# Zigzag edge states: existence condition and splitting

## Result

Take graphene in the nearest-neighbour tight-binding model with hopping energy $t>0$. Let $a$ be the lattice period along a zigzag edge and $k$ the wave number along that edge, with $|ka|\le\pi$. Define

$$g=2\left|\cos\frac{ka}{2}\right| .$$

1. A semi-infinite sheet with one zigzag edge has one edge state at each $k$ with $g<1$, and none for $g\ge1$. The state has zero energy and lies on one sublattice. Its amplitude falls by the factor $g$ from each zigzag chain to the next.
2. A ribbon of $N$ zigzag chains has one pair of edge states if $g<N/(N+1)$, and none otherwise.
3. For $g^N\ll1$ the two ribbon states approach the sum and the difference of the states of the two separate edges, and their energies are

$$E_\pm\simeq\pm t\,(1-g^2)\,g^N .$$

Route 1 below solves the lattice equations as a boundary-value problem. Route 2 uses matrix inequalities and takes no result from Route 1. Both start from the equations of the next section.

## Model and conventions

Each site of the honeycomb lattice carries one orbital, and the orbitals are orthonormal. The on-site energy is zero on every site, including those at the edge. The Hamiltonian has the matrix element $-t$ on every nearest-neighbour bond and no other elements. The electrons do not interact, and states are counted per spin direction.

The edge runs along $x$. The lattice is a stack of zigzag chains parallel to it, numbered $n=1,2,\dots$ from the edge inward. Sites of the sublattices A and B alternate along each chain. An A site of chain $n$ has two B neighbours in its own chain, displaced by $\pm a/2$ along $x$, and one B neighbour in chain $n-1$ at the same $x$. The outermost sites are therefore the A sites of chain 1. A ribbon ends on its other side with the B sites of chain $N$.

By Bloch's theorem the amplitude on a site at position $x$ in chain $n$ can be written $A_ne^{ikx}$ or $B_ne^{ikx}$. The two neighbours within a chain contribute the factor $e^{ika/2}+e^{-ika/2}=2\cos(ka/2)$, which equals $g$ for $|ka|\le\pi$. The Schrödinger equation becomes

$$EA_n=-t\,(gB_n+B_{n-1}),\qquad EB_n=-t\,(gA_n+A_{n+1}).$$

We set $\varepsilon=E/t$ and remove the alternating signs with $A_n=(-1)^{n-1}u_n$ and $B_n=(-1)^nv_n$:

$$\varepsilon u_n=g\,v_n-v_{n-1}, \tag{1}$$

$$\varepsilon v_n=g\,u_n-u_{n+1}. \tag{2}$$

The missing neighbours at the edges are expressed by $v_0=0$ and, for the ribbon, $u_{N+1}=0$. For the semi-infinite sheet the second condition is replaced by the requirement that $\sum_n(|u_n|^2+|v_n|^2)$ be finite. The coefficients are real, so the amplitudes can be chosen real. If $(u,v)$ is a solution with energy $\varepsilon$, then $(u,-v)$ is a solution with energy $-\varepsilon$.

### Definition of an edge state

In the infinite sheet, solutions proportional to $e^{ipn}$ with real $p$ give

$$\varepsilon^2=(g-e^{ip})(g-e^{-ip})=1+g^2-2g\cos p .$$

At fixed $k$ the bulk bands thus cover $|1-g|\le|\varepsilon|\le1+g$. We call a normalisable eigenstate an **edge state** if its energy lies outside these bands. The hopping within the chains has operator norm $g$ and the hopping between them has norm at most 1, so no state has $|\varepsilon|>1+g$. An edge state is therefore a state with

$$|\varepsilon|<|1-g| . \tag{3}$$

At $g=1$ the gap is closed and no state satisfies (3).

At the zone boundary $g=0$, and equations (1) and (2) decouple. The amplitude $u_1$, and in a ribbon also $v_N$, each form a state with $\varepsilon=0$. The other sites form pairs $(v_n,u_{n+1})$ with $\varepsilon=\pm1$. This agrees with all three parts of the result, and from here on we take $g>0$.

## Route 1: recurrence with an imaginary wave number

### Reduction to one sublattice

Multiply (2) by $\varepsilon$ and use (1) for $\varepsilon u_n$ and $\varepsilon u_{n+1}$. Wherever chain $n+1$ exists, this gives

$$\varepsilon^2v_n=(1+g^2)\,v_n-g\,(v_{n-1}+v_{n+1}). \tag{4}$$

For an energy that satisfies (3), the quantity $(1+g^2-\varepsilon^2)/2g$ exceeds 1. It therefore defines a number $\kappa>0$ through

$$\varepsilon^2=1+g^2-2g\cosh\kappa , \tag{5}$$

which is the bulk dispersion at $p=i\kappa$. Equation (4) now reads $v_{n+1}+v_{n-1}=2\cosh\kappa\;v_n$, with the independent solutions $e^{\pm\kappa n}$. The condition $v_0=0$ selects

$$v_n=C\sinh n\kappa . \tag{6}$$

### The semi-infinite sheet

The sequence (6) grows without bound, so a normalisable state has $C=0$. Equation (1) then gives $\varepsilon u_n=0$ for all $n$, and a nonzero state must have $\varepsilon=0$. Equation (2) reduces to $u_{n+1}=gu_n$. This geometric sequence is normalisable if and only if $g<1$, and the normalised state is

$$u_n=\sqrt{1-g^2}\;g^{\,n-1},\qquad v_n=0,\qquad\varepsilon=0 . \tag{7}$$

The state lies on sublattice A and has the weight $1-g^2$ on the outermost sites. In the original amplitudes, $A_{n+1}=-gA_n$. The condition $g<1$ means $2\pi/3<|ka|\le\pi$, which is one third of the zone. This proves part 1.

### The second edge

In a ribbon the growing sequence (6) is allowed. The constant $C$ cannot vanish: $v=0$ would require $\varepsilon=0$ and $gu_n=u_{n+1}$, and $u_{N+1}=0$ would then make every $u_n$ zero. We set $C=1$.

Equation (4) holds for $n\le N-1$. In the last chain $u_{N+1}=0$, and the same elimination gives

$$\varepsilon^2v_N=g^2v_N-g\,v_{N-1}.$$

This has the form (4) if we continue the sequence by one term and require $g\,v_{N+1}=v_N$. With (6), that requirement is the quantisation condition

$$g=\frac{\sinh N\kappa}{\sinh(N+1)\kappa}\equiv f(\kappa). \tag{8}$$

### Existence condition

The logarithmic derivative of $f$ is

$$\frac{d\ln f}{d\kappa}=N\coth N\kappa-(N+1)\coth(N+1)\kappa .$$

The function $y\coth y$ increases for $y>0$, because its derivative $(\sinh y\cosh y-y)/\sinh^2y$ is positive. Comparing its values at $y=N\kappa$ and $y=(N+1)\kappa$ shows that $d\ln f/d\kappa<0$. Hence $f$ decreases strictly, from $N/(N+1)$ as $\kappa\to0$ to zero as $\kappa\to\infty$. Equation (8) has one positive root if

$$g<\frac{N}{N+1}, \tag{9}$$

and none otherwise.

### Energies and wave functions

Insert (8) into (5) and use the identity

$$\sinh^2(N+1)\kappa+\sinh^2N\kappa-2\cosh\kappa\,\sinh N\kappa\,\sinh(N+1)\kappa=\sinh^2\kappa .$$

The root of (8) then gives two real, nonzero energies,

$$\varepsilon_\pm=\pm\frac{\sinh\kappa}{\sinh(N+1)\kappa}. \tag{10}$$

The A amplitudes follow from (1) and the identity

$$\sinh N\kappa\,\sinh n\kappa-\sinh(N+1)\kappa\,\sinh(n-1)\kappa=\sinh\kappa\,\sinh(N+1-n)\kappa .$$

Up to normalisation, the two states are

$$u_n=\pm\sinh(N+1-n)\kappa,\qquad v_n=\sinh n\kappa . \tag{11}$$

Each root thus yields one pair of states, which proves part 2. The A amplitude is largest at the first edge and the B amplitude at the second.

As $g$ rises to $N/(N+1)$, $\kappa$ goes to zero and the profiles become linear, $u_n\propto N+1-n$ and $v_n\propto n$. The energy $\varepsilon_+$ tends to $1/(N+1)$, which equals $1-g$ there. The threshold (9) is therefore the point at which the pair reaches the boundary of the bulk bands.

### Wide ribbons

With $\lambda=e^{-\kappa}$, equations (8) and (10) read

$$g=\lambda\,\frac{1-\lambda^{2N}}{1-\lambda^{2N+2}},\qquad\varepsilon_+=\frac{(1-\lambda^2)\,\lambda^N}{1-\lambda^{2N+2}} . \tag{12}$$

Subtracting the first expression from $\lambda$ gives

$$\lambda-g=\lambda^{N+1}\varepsilon_+ . \tag{13}$$

Fix $g<1$ and let $N$ grow, so that $g^N\to0$. Since $\sinh(N+1)\kappa>(N+1)\sinh\kappa$, equation (10) gives $\varepsilon_+<1/(N+1)$, and (13) gives $0<\lambda-g<1/(N+1)$. For large enough $N$, $\lambda$ therefore stays below a fixed number smaller than 1. By (13) the difference $\lambda-g$ then vanishes exponentially in $N$. It follows that $N(\lambda-g)\to0$ and $(\lambda/g)^N\to1$.

We may thus replace $\lambda$ by $g$ in the numerator of $\varepsilon_+$ in (12), while the denominator tends to 1:

$$E_\pm\simeq\pm t\,(1-g^2)\,g^N .$$

The ratio of neighbouring amplitudes in (11) is

$$\frac{u_{n+1}}{u_n}=\lambda\,\frac{1-\lambda^{2(N-n)}}{1-\lambda^{2(N+1-n)}},$$

and it tends to $g$ at fixed $n$. The A part of each state therefore approaches the single-edge profile (7), and the B part approaches its mirror image. This proves part 3.

## Route 2: quadratic forms and matrix norms

### Singular values

Collect the amplitudes into column vectors $u$ and $v$. Let $S$ be the shift $(Su)_n=u_{n+1}$, with $u_{N+1}=0$ in a ribbon, and define $Q=g\mathbb{1}-S$. Equations (1) and (2) become

$$Qu=\varepsilon v,\qquad Q^{\mathsf T}v=\varepsilon u . \tag{14}$$

By the singular value decomposition, the $2N$ energies of the ribbon are plus and minus the $N$ singular values of $Q$. Their squares are the eigenvalues of $Q^{\mathsf T}Q$. Below, $\|\cdot\|$ denotes the Euclidean norm of a vector, or the corresponding operator norm of a matrix, which is its largest singular value.

### The semi-infinite sheet

On the half-line, $S^{\mathsf T}$ moves a sequence one chain inward and puts a zero in front, so it preserves the norm. The triangle inequality gives

$$\|Q^{\mathsf T}v\|=\|gv-S^{\mathsf T}v\|\ge|1-g|\,\|v\| .$$

For an eigenstate, (14) gives $\|Q^{\mathsf T}v\|^2=v^{\mathsf T}QQ^{\mathsf T}v=\varepsilon^2\|v\|^2$. Together with (3), these two relations force $v=0$. Then $\varepsilon=0$ and $u$ lies in the kernel of $Q$. The equation $Qu=0$ says that $u$ is an eigenvector of the shift with eigenvalue $g$, so it is a multiple of

$$\phi_n=g^{\,n-1}.$$

This vector has finite norm if and only if $g<1$, which proves part 1.

### Existence condition

A ribbon has an edge state if and only if the lowest eigenvalue of $Q^{\mathsf T}Q$ lies below $(1-g)^2$. By the Rayleigh–Ritz principle, this happens if and only if the quadratic form

$$F(u)=\|Qu\|^2-(1-g)^2\|u\|^2$$

is negative for some $u$. Introduce the differences $d_n=u_n-u_{n+1}$ for $n=1,\dots,N$. Expanding the squares gives

$$\|Qu\|^2=(1+g^2)\|u\|^2-u_1^2-2g\sum_{n=1}^Nu_nu_{n+1},$$

$$\|d\|^2=2\|u\|^2-u_1^2-2\sum_{n=1}^Nu_nu_{n+1}.$$

Subtract $g$ times the second line from the first to eliminate the sum:

$$F(u)=g\,\|d\|^2-(1-g)\,u_1^2 . \tag{15}$$

For $g\ge1$ neither term is negative, and there is no edge state. For $g<1$, amplitude on the outermost site lowers $F$, while the differences needed to bring the amplitude to zero at $n=N+1$ raise it.

The differences add up to $u_1$, because $u_{N+1}=0$. The Cauchy–Schwarz inequality gives $u_1^2\le N\|d\|^2$, with equality when all $d_n$ are equal. For $g<1$, therefore,

$$F(u)\ge\big[g-N(1-g)\big]\,\|d\|^2 ,$$

and the linear profile $u_n=N+1-n$ attains this bound. So $F$ takes negative values if and only if $g<N(1-g)$, that is,

$$g<\frac{N}{N+1}.$$

To count the states, note that (15) is non-negative on the subspace $u_1=0$, which has dimension $N-1$. By the Courant–Fischer min–max theorem, at most one eigenvalue of $Q^{\mathsf T}Q$ lies below $(1-g)^2$. There is thus at most one pair of edge states, and part 2 is proved.

### The inverse matrix

Let $0<g<1$ and let $\sigma$ be the smallest singular value of $Q$. The matrix $Q$ is triangular with determinant $g^N$, so it is invertible and $1/\sigma=\|Q^{-1}\|$. Since $S^N=0$, the geometric series for the inverse terminates:

$$Q^{-1}=\sum_{j=0}^{N-1}g^{-j-1}S^j .$$

Its entries are $(Q^{-1})_{mn}=g^{\,m-n-1}$ for $m\le n$, and zero below the diagonal. Filling the lower triangle by the same formula produces a matrix $R$ of rank one. Hence

$$Q^{-1}=R-L,\qquad R=g^{-N}\phi\,\chi^{\mathsf T},\qquad L=\sum_{j=1}^{N-1}g^{\,j-1}(S^{\mathsf T})^j . \tag{16}$$

Here $\phi_n=g^{\,n-1}$ and $\chi_n=g^{\,N-n}$ are the profiles of the two separate edges, cut off to $N$ chains. They have the same squared norm,

$$W=\|\phi\|^2=\|\chi\|^2=\frac{1-g^{2N}}{1-g^2}.$$

### Bounds on the energy

For an upper bound on $\|Q^{-1}\|$ we use the Frobenius norm, the square root of the sum of the squared entries. The operator norm does not exceed it. The entries of $Q^{-1}$ are those of $R$ with some replaced by zero, and $R$ has Frobenius norm $g^{-N}W$. Therefore

$$\frac1\sigma\le g^{-N}W .$$

For a lower bound we use $\|Q^{-1}\|\ge\phi^{\mathsf T}Q^{-1}\chi/W$. The rank-one part gives $\phi^{\mathsf T}R\chi=g^{-N}W^2$. The $j$th subdiagonal of $L$ has $N-j$ entries, so

$$\phi^{\mathsf T}L\chi=g^N\sum_{j=1}^{N-1}(N-j)\,g^{2j-2}\le Ng^NW .$$

It follows that

$$\frac1\sigma\ge g^{-N}W-Ng^N .$$

Multiply both bounds by $\varepsilon_0=(1-g^2)g^N$:

$$1-g^{2N}\big[1+N(1-g^2)\big]\;\le\;\frac{\varepsilon_0}{\sigma}\;\le\;1-g^{2N}. \tag{17}$$

Write $s=g^N$. The inequality $1-g^2\le-2\ln g$ gives $N(1-g^2)\le2\ln(1/s)$, and (17) implies

$$0<\frac{\sigma-\varepsilon_0}{\sigma}\le s^2\left(1+2\ln\frac1s\right). \tag{18}$$

The right side depends on $g$ and $N$ through $s$ alone and vanishes as $s\to0$. Moreover, $(1+1/N)^N<e$, so $s<1/e$ implies $g<N/(N+1)$, and $\pm\sigma$ are then the edge-state energies. The single condition $g^N\ll1$ thus gives

$$E_\pm=\pm t\sigma\simeq\pm t\,(1-g^2)\,g^N .$$

### Shape of the states

Let $u$ and $v$ be the unit singular vectors that belong to $\sigma$. From $u=\sigma Q^{-1}v$ and (16),

$$u=\sigma g^{-N}(\chi^{\mathsf T}v)\,\phi-\sigma Lv .$$

The first term is parallel to $\phi$. Each power of $S^{\mathsf T}$ has norm at most 1, so the series in (16) gives $\|L\|\le1/(1-g)$. The angle $\theta$ between $u$ and the line through $\phi$ therefore obeys

$$\sin\theta\le\frac{\sigma}{1-g}=(1+g)\,g^N\,\frac{\sigma}{\varepsilon_0}. \tag{19}$$

The transpose of (16) gives the same bound for the angle between $v$ and $\chi$. By (18), both angles vanish as $g^N\to0$. The eigenstates $(u,\pm v)/\sqrt2$ then approach the sum and the difference of two single-edge states, each falling by $g$ per chain from its own edge. This proves part 3.

## Consequences and a worked example

In terms of the wave number, the existence condition reads

$$k_c<|k|\le\frac{\pi}{a},\qquad k_ca=2\arccos\frac{N}{2(N+1)} .$$

As $N\to\infty$, $k_ca$ falls to $2\pi/3$ and the window of the semi-infinite sheet is recovered.

For $g^N\ll1$ the splitting of the pair is $E_+-E_-\simeq2t(1-g^2)g^N$, so each added chain multiplies it by $g$. At a distance $q=\pi/a-|k|$ from the zone boundary, $g=2\sin(qa/2)$. For $qa\to0$ at fixed $N$, the bound (18) then gives $E_\pm\simeq\pm t\,(qa)^N$.

The right side of (18) increases with $s$ for $s<1$, since its derivative is $4s\ln(1/s)$. For $g^N\le$ 0.1, the value $t\varepsilon_0$ therefore lies below $E_+$ by at most 5.6 % of $E_+$, whatever the width.

As an example, take a model ribbon with $N=$ 10 chains and an assumed hopping energy $t=$ 3 eV. Edge states exist for $g<$ 0.909, that is, for $|k|a/\pi>$ 0.700. This window covers 30.0 % of the zone. In the table, $e^{-\kappa}$ and the Route 1 energy come from (8) and (10), and the Route 2 bounds on $E_+$ come from (17). The energies are those of the model, in meV.

| $g$ | $ka/\pi$ | $e^{-\kappa}$ | $E_+$, Route 1 | Lower bound, Route 2 | Upper bound, Route 2 | $t(1-g^2)g^N$ |
|---|---|---|---|---|---|---|
| 0.5 | 0.839 | 0.5000 | 2.197 | 2.197 | 2.197 | 2.197 |
| 0.7 | 0.772 | 0.7003 | 43.38 | 43.25 | 43.43 | 43.22 |
| 0.8 | 0.738 | 0.8036 | 120.3 | 117.3 | 122.5 | 116.0 |
| 0.9 | 0.703 | 0.9473 | 257.4 | 226.3 | 307.0 | 198.7 |

In every row the Route 1 energy lies between the Route 2 bounds. The factor $e^{-\kappa}$ exceeds $g$ by the amount given in (13), and the difference grows down the table as $g$ approaches the threshold.

The parameter $g$ runs up to the threshold 0.909 in the figure, which shows $E_+$, its bounds (17) and the approximation $t(1-g^2)g^N$ on a logarithmic scale for $N=$ 10 and $t=$ 3 eV. The four curves coincide while $g^N\ll1$ and separate as $g$ grows, with $E_+$ staying between the bounds and the approximation falling below them. At the threshold $E_+$ meets the boundary $t(1-g)$ of the bulk bands, at $t/(N+1)=$ 273 meV.

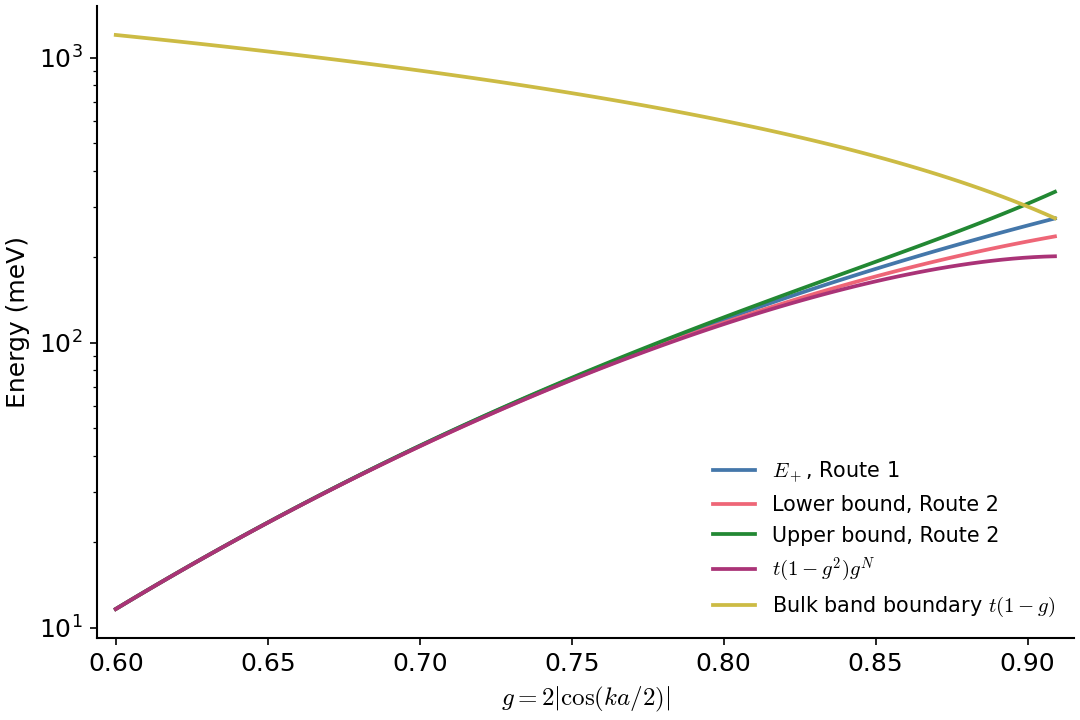

## What each route assumes

**Both routes** assume non-interacting electrons, one orthonormal orbital per site, zero on-site energy and the same nearest-neighbour hopping on every bond. The edges are straight, unreconstructed and periodic along $x$, so that $k$ labels the states. Both take (3) as the definition of an edge state, and the threshold $N/(N+1)$ refers to that definition.

**Route 1** rests on three further points.

- The coefficients of the recurrence (4) do not depend on $n$. This makes its general solution a sum of two exponentials.
- The edges enter through the boundary conditions $v_0=0$ and $u_{N+1}=0$. With these, equations (8), (10) and (11) give the energies and wave functions for every $N$ and every $g$ with $0<g<N/(N+1)$.
- The splitting formula and the decay factor $g$ are obtained in the limit $N\to\infty$ at fixed $g<1$.

**Route 2** assumes no functional form for the ribbon eigenvectors. It rests on the following points.

- The Hamiltonian connects A sites to B sites and has no elements within a sublattice. This turns the energies into singular values of $Q$.
- The matrix $Q$ is bidiagonal with constant entries. This gives the form (15) and the decomposition (16) of the inverse.
- The bounds (17) to (19) hold for every $N$ and every $g$ with $0<g<1$. The splitting formula and the decay factor $g$ follow from them under the condition $g^N\ll1$, whether it is reached by widening the ribbon or by moving $k$ toward the zone boundary.